# Why two partner waves share the energy transport equally

**Problem.** A model ring of atoms joined by ideal springs carries a cosine wave and a sine wave of the same wavelength and frequency. Their displacements are $U_c$ and $U_s$, their velocities $V_c$ and $V_s$. The data sheet follows both through one period, for chosen amplitudes.

A spring passes on energy when it is stretched and its ends move. The stretch of a sine wave is cosine-shaped, so each velocity works with the *other* wave's displacement. The energy current therefore has two parts,

$$j_c=-D\,U_sV_c,\qquad j_s=D\,U_cV_s,$$

where $D$ is a positive constant.

(a) How much does each part transport in the first sixth of a period?
(b) Why does the imbalance not build up?

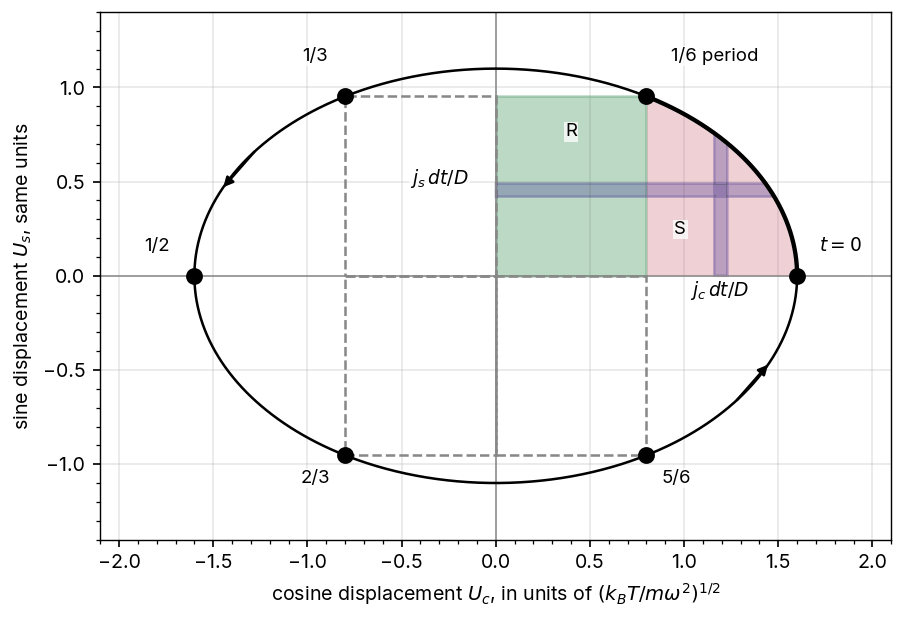

**Solution (a).** In a short time $dt$, $V_c\,dt$ is a small step in $U_c$. So $j_c\,dt/D$ is the area of a thin upright strip, and $j_s\,dt/D$ that of a thin level strip. Slide each strip along the thick arc. The upright ones fill only S, but the level ones reach back to the vertical axis and fill R as well.

For R, multiply the coordinates of the "1/6 period" dot: 0.76, in squared axis units.

For S, start with the whole ellipse. Its area is $\pi$ times the product of its two half-axes; read them off and you get 5.53. The ellipse is an evenly stretched circle, so the line from the centre to the moving point sweeps equal areas in equal times. In one sixth of a period it sweeps $5.53/6=0.92$. That sector consists of S and the lower half of R, so

$$S=0.92-0.38=0.54,\qquad R+S=0.54+0.76=1.30.$$

The sine part has transported more than twice as much as the cosine part.

**Solution (b).** The lead is the rectangle R, whose area is $U_cU_s$ at the end of the arc. This holds all the way round if the product keeps its sign. Go from dot to dot with the dashed rectangles: a positive product means that the sine part leads, a negative one that the cosine part does. At the "1/2" dot there is no rectangle, and the two are level.

Each full turn adds the whole ellipse, 5.53, to both totals. After ten turns and a sixth they stand at 55.8 and 56.6. The lead is still 0.76, now only about 1.4 % of either total.

The reason goes beyond ellipses. By the product rule,

$$j_s-j_c=D\,\frac{d(U_cU_s)}{dt},$$

so the lead gained along any path is $D$ times the final product minus the initial one. If each atom also sits in an uneven cage, the path may become irregular. As long as the springs between neighbours stay ideal and the displacements stay bounded, the lead stays bounded too. Divided by an ever longer time, it vanishes: on average, the two currents are equal.